HOT-SPOT PENALTY OF SUBSTRATE REMOVAL FOR BACKSIDE POWER DELIVERY
Margin comments on the central temperature rise

The result under comment. A disc of radius a on a silicon face releases the power P uniformly. On a thick substrate of conductivity k_b its centre is hotter than the distant silicon by

  T_thick = P/(π k_b a).

After thinning to a film of thickness t and conductivity k, cooled through an area resistance R, the centre is hotter than the sink by

  T_thin = P Λ/(2π k t), Λ = ln(2L/a) − γ + 1/2, L = √(k t R),

to leading order for t ≪ a ≪ L. Here γ = 0.5772 is Euler's constant.

Comment 1. On "central rise": premises and reference temperatures

The state is steady. Fourier's law holds with a constant scalar conductivity: k_b in the thick substrate, k in the film. The size effect enters through k, so the two conductivities have separate symbols.

The source flux is q = P/(πa²) for r < a and zero for r > a. It enters at the face z = 0, which is otherwise insulated, and z points into the silicon. The thick substrate is a half-space whose distant parts are at the reference temperature.

The film extends without lateral limit. Its face z = t loses the flux T/R to a sink at the reference temperature. R is local: heat that has left the film does not spread sideways before it reaches the sink. R has the unit m² K/W, so k t R is an area and L is a length.

T denotes the rise above the reference temperature. The comparison therefore sets the rise above the distant silicon in the first case against the rise above the sink in the second.

Comment 2. On "P/(π k_b a)": rings of point sources

Let a point source of power p sit on the insulated face of the half-space. By symmetry its heat crosses each hemisphere of radius r uniformly:

  −k_b (dT/dr) 2πr² = p, hence T = p/(2π k_b r).

The equations are linear, so the contributions add. A ring of the disc between r and r + dr has the power 2πr q dr, and all of it lies at distance r from the centre:

  T_thick = ∫₀ᵃ 2πr q dr/(2π k_b r) = q a/k_b = P/(π k_b a).

The factor r in the ring area cancels the 1/r of the point source. Each ring of equal width therefore contributes equally to the central rise.

Comment 3. On L: the heat balance of the film

Integrate the conduction equation k∇²T = 0 over the thickness. With T̄(r) for the mean over z and ∇² now acting in the plane, the face conditions give

  k t ∇²T̄ + q − T(r, t)/R = 0.

This balance has two unknowns, the mean T̄ and the back-face value T(r, t). The sheet model replaces both by one function θ(r):

  ∇²θ − θ/L² = −q/(k t), L² = k t R.

Comment 7 bounds the error of this replacement at the centre of the hot face.

Comment 4. On the logarithm: a point source in the sheet

Away from a point source, θ as a function of x = r/L obeys θ″ + θ′/x − θ = 0. The decaying solution can be written as

  K₀(x) = ½ ∫₀^∞ f ds, f = (1/s) exp(−s − x²/(4s)).

To verify it, differentiate under the integral:

  ∂²f/∂x² + (1/x) ∂f/∂x − f = (−1/s + x²/(4s²) − 1) f = ∂f/∂s.

The right side integrates to zero, since f vanishes at both ends for x > 0. The solution decays because s + x²/(4s) ≥ x.

The source strength fixes the prefactor. Differentiate once and substitute w = x²/(4s):

  x K₀′(x) = −∫₀^∞ exp(−w − x²/(4w)) dw → −1 as x → 0.

The heat leaving a small circle around the source is −2πr k t dθ/dr, and it must tend to p. Therefore

  θ = p K₀(r/L)/(2π k t).

Comment 5. On "2L" and "−γ": the response close to the source

Split the integral for K₀ at s = x/2. The substitution s → x²/(4s) exchanges the two parts and leaves both the exponent and ds/s unchanged. The parts are equal, so

  K₀(x) = ∫ from x/2 to ∞ of exp(−s − x²/(4s)) ds/s.

On this range 0 ≤ x²/(4s) ≤ x/2. With E(z) = ∫ from z to ∞ of e^(−s) ds/s, this gives

  e^(−x/2) E(x/2) ≤ K₀(x) ≤ E(x/2).

Integration by parts yields

  E(z) = −e^(−z) ln z + ∫ from z to ∞ of e^(−s) ln s ds.

As z → 0 the last integral tends to ∫₀^∞ e^(−s) ln s ds = −γ, and (1 − e^(−z)) ln z tends to zero. Hence E(z) = −ln z − γ + o(1). The two bounds on K₀ differ by (1 − e^(−x/2)) E(x/2), which also tends to zero. Thus

  K₀(x) = ln(2/x) − γ + o(1) as x → 0.

The 2 comes from the splitting point x/2, and γ comes from the exponential cutoff of the integral.

Comment 6. On "+ 1/2": the mean of a logarithm over a disc

Add the rings as in Comment 2, now with the response of the sheet:

  θ(0) = (q/(k t)) ∫₀ᵃ r K₀(r/L) dr.

For a ≪ L the small-x form holds over the whole disc. Since ∫₀ᵃ r ln(1/r) dr = (a²/2)[ln(1/a) + 1/2],

  ∫₀ᵃ r [ln(2L/r) − γ] dr = (a²/2)[ln(2L/a) − γ + 1/2] = a²Λ/2.

With q = P/(πa²) this becomes

  θ(0) = q a² Λ/(2k t) = P Λ/(2π k t).

The 1/2 is the excess of the disc mean of ln(1/r) over its value at the rim. The o(1) term of Comment 5 adds its own disc mean to Λ, and this mean vanishes as a/L → 0.

The ring integral also has a closed form. The equation for K₀ reads (x K₀′)′ = x K₀. Define K₁ = −K₀′ and use x K₀′ → −1 at the origin:

  ∫₀ˣ y K₀(y) dy = 1 − x K₁(x).

Within the sheet model, for any a/L, it follows that

  θ(0) = q R [1 − (a/L) K₁(a/L)].

Comment 7. On "t ≪ a": what the sheet model leaves out

The film can be solved with its full depth. Use the transform F(ξ) = ∫₀^∞ F(r) J₀(ξr) r dr, whose inverse is ∫₀^∞ F(ξ) J₀(ξr) ξ dξ. It turns the in-plane ∇² into −ξ², so the transformed temperature is a combination of cosh ξz and sinh ξz. The flux conditions at z = 0 and z = t fix both coefficients. At the hot face, the temperature per unit transformed flux is

  G(ξ) = (1/(kξ)) (kξ + tanh(ξt)/R)/(kξ tanh(ξt) + 1/R).

The sheet equation gives instead

  G_s(ξ) = 1/(k t ξ² + 1/R).

The transformed disc flux is q a J₁(ξa)/ξ, so the central rise is q a ∫₀^∞ J₁(ξa) G(ξ) dξ, and likewise with G_s. Put s = ξt, τ = tanh s, β = t/(kR) = t²/L² and ε = t/a. Subtraction gives G − G_s = (t/k) D(s) with

  D = U C + V,
  U = [s²/(s² + β)] · [sτ/(sτ + β)],
  C = (s coth s − 1)/s²,
  V = βτ/[s(sτ + β)].

The error of the sheet at the centre is therefore

  T(0, 0) − θ(0) = (q t/k) ∫₀^∞ J₁(u) D(εu) du.

Now bound the integral. U rises from 0 to 1, since both its factors do. C equals the sum over n ≥ 1 of 2/(s² + n²π²), so it falls from 1/3 to 0. V falls from 1 to 0, because τ/s falls while sτ + β rises. The total variation of a product is at most the variation of each factor times the largest value of the other, summed. For UC this gives 1/3 + 1/3, and D varies by at most 2/3 + 1 = 5/3 in total.

Since J₁ = −J₀′, D(0) = 1 and D(∞) = 0, integration by parts gives

  ∫₀^∞ J₁(u) D(εu) du = 1 + ∫₀^∞ J₀(s/ε) D′(s) ds.

With |J₀| ≤ 1 the magnitude is at most 1 + 5/3, so

  |T(0, 0) − θ(0)| ≤ (8/3) q t/k.

Divide by the leading result q a²Λ/(2k t). The relative error is at most (16/3)(t/a)²/Λ, which vanishes as t/a → 0 with a ≪ L. This completes the derivation of T_thin.

Comment 8. On "penalty": the ratio and its dependences

Dividing the two rises gives the penalty factor

  M = T_thin/T_thick = (k_b/k) · aΛ/(2t).

Three consequences follow.

Radius. At fixed P, doubling a halves T_thick. It lowers T_thin by the fixed amount P ln 2/(2π k t), as long as the doubled radius still satisfies a ≪ L.

Cooling. Reducing R to a quarter halves L. It lowers T_thin by the same amount, P ln 2/(2π k t), as long as the new L still satisfies a ≪ L.

Conductivity. A film that kept k_b would have Λ_b = Λ + ½ ln(k_b/k), because L contains the conductivity. The size effect therefore multiplies the thin-film rise by (k_b/k)(Λ/Λ_b). For k < k_b and Λ > 0 this is less than k_b/k: the poorer conductor also has a shorter L, and the logarithm shrinks.

Comment 9. On the numbers: a film of 300 nm

Take t = 300 nm, a = 3 µm and P = 1 mW. The thick substrate has k_b = 130 W/(m K), the compiled value for silicon (Ioffe Institute, temperature not stated). The film is a model with an assumed size-reduced conductivity k = 80 W/(m K) and an assumed area resistance R = 20 mm² K/W. The results for the film are those of this model.

Lengths:
  L = √(k t R) = 21.9 µm
  t/a = 0.100
  a/L = 0.137

Logarithmic factor:
  Λ = 2.604

Central rises:
  thick substrate, P/(π k_b a): 0.816 K
  thin film, PΛ/(2π k t): 17.27 K
  penalty factor M: 21.2

The closed form of Comment 6, without the small-a/L expansion, gives 17.32 K. The bound of Comment 7 allows a depth correction of at most 0.354 K. Numerical evaluation of its integral gives a correction of 0.045 K, which brings the centre of the hot face to 17.37 K.

On a logarithmic radius axis the leading-order film rise is a straight line, losing the same amount with each doubling of a, and the closed form bends away above it as a approaches L. The rise on the thick substrate lies below both throughout. The curves show the central rise against the disc radius at fixed P = 1 mW, t = 300 nm, k = 80 W/(m K), R = 20 mm² K/W and k_b = 130 W/(m K).

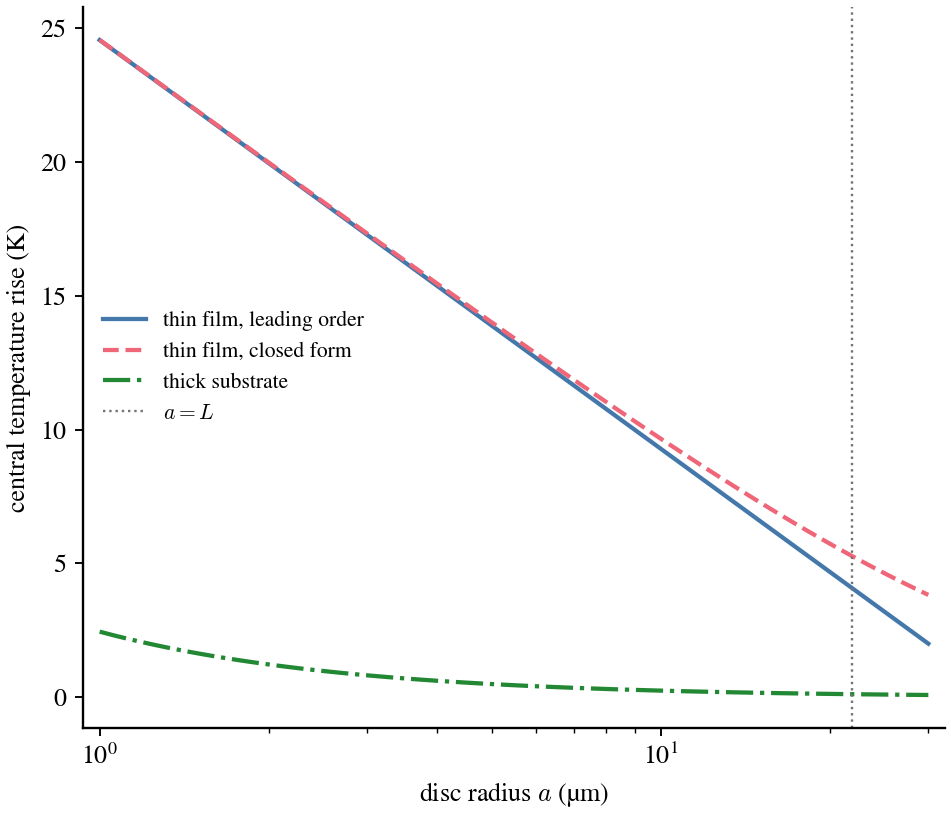

With k_b kept in the film, the same formula would give 11.6 K. The assumed loss of conductivity thus multiplies the thin-film rise by 1.49, while k_b/k is 1.62. Thinning at unchanged conductivity accounts for the remaining factor of 14.2 in the penalty.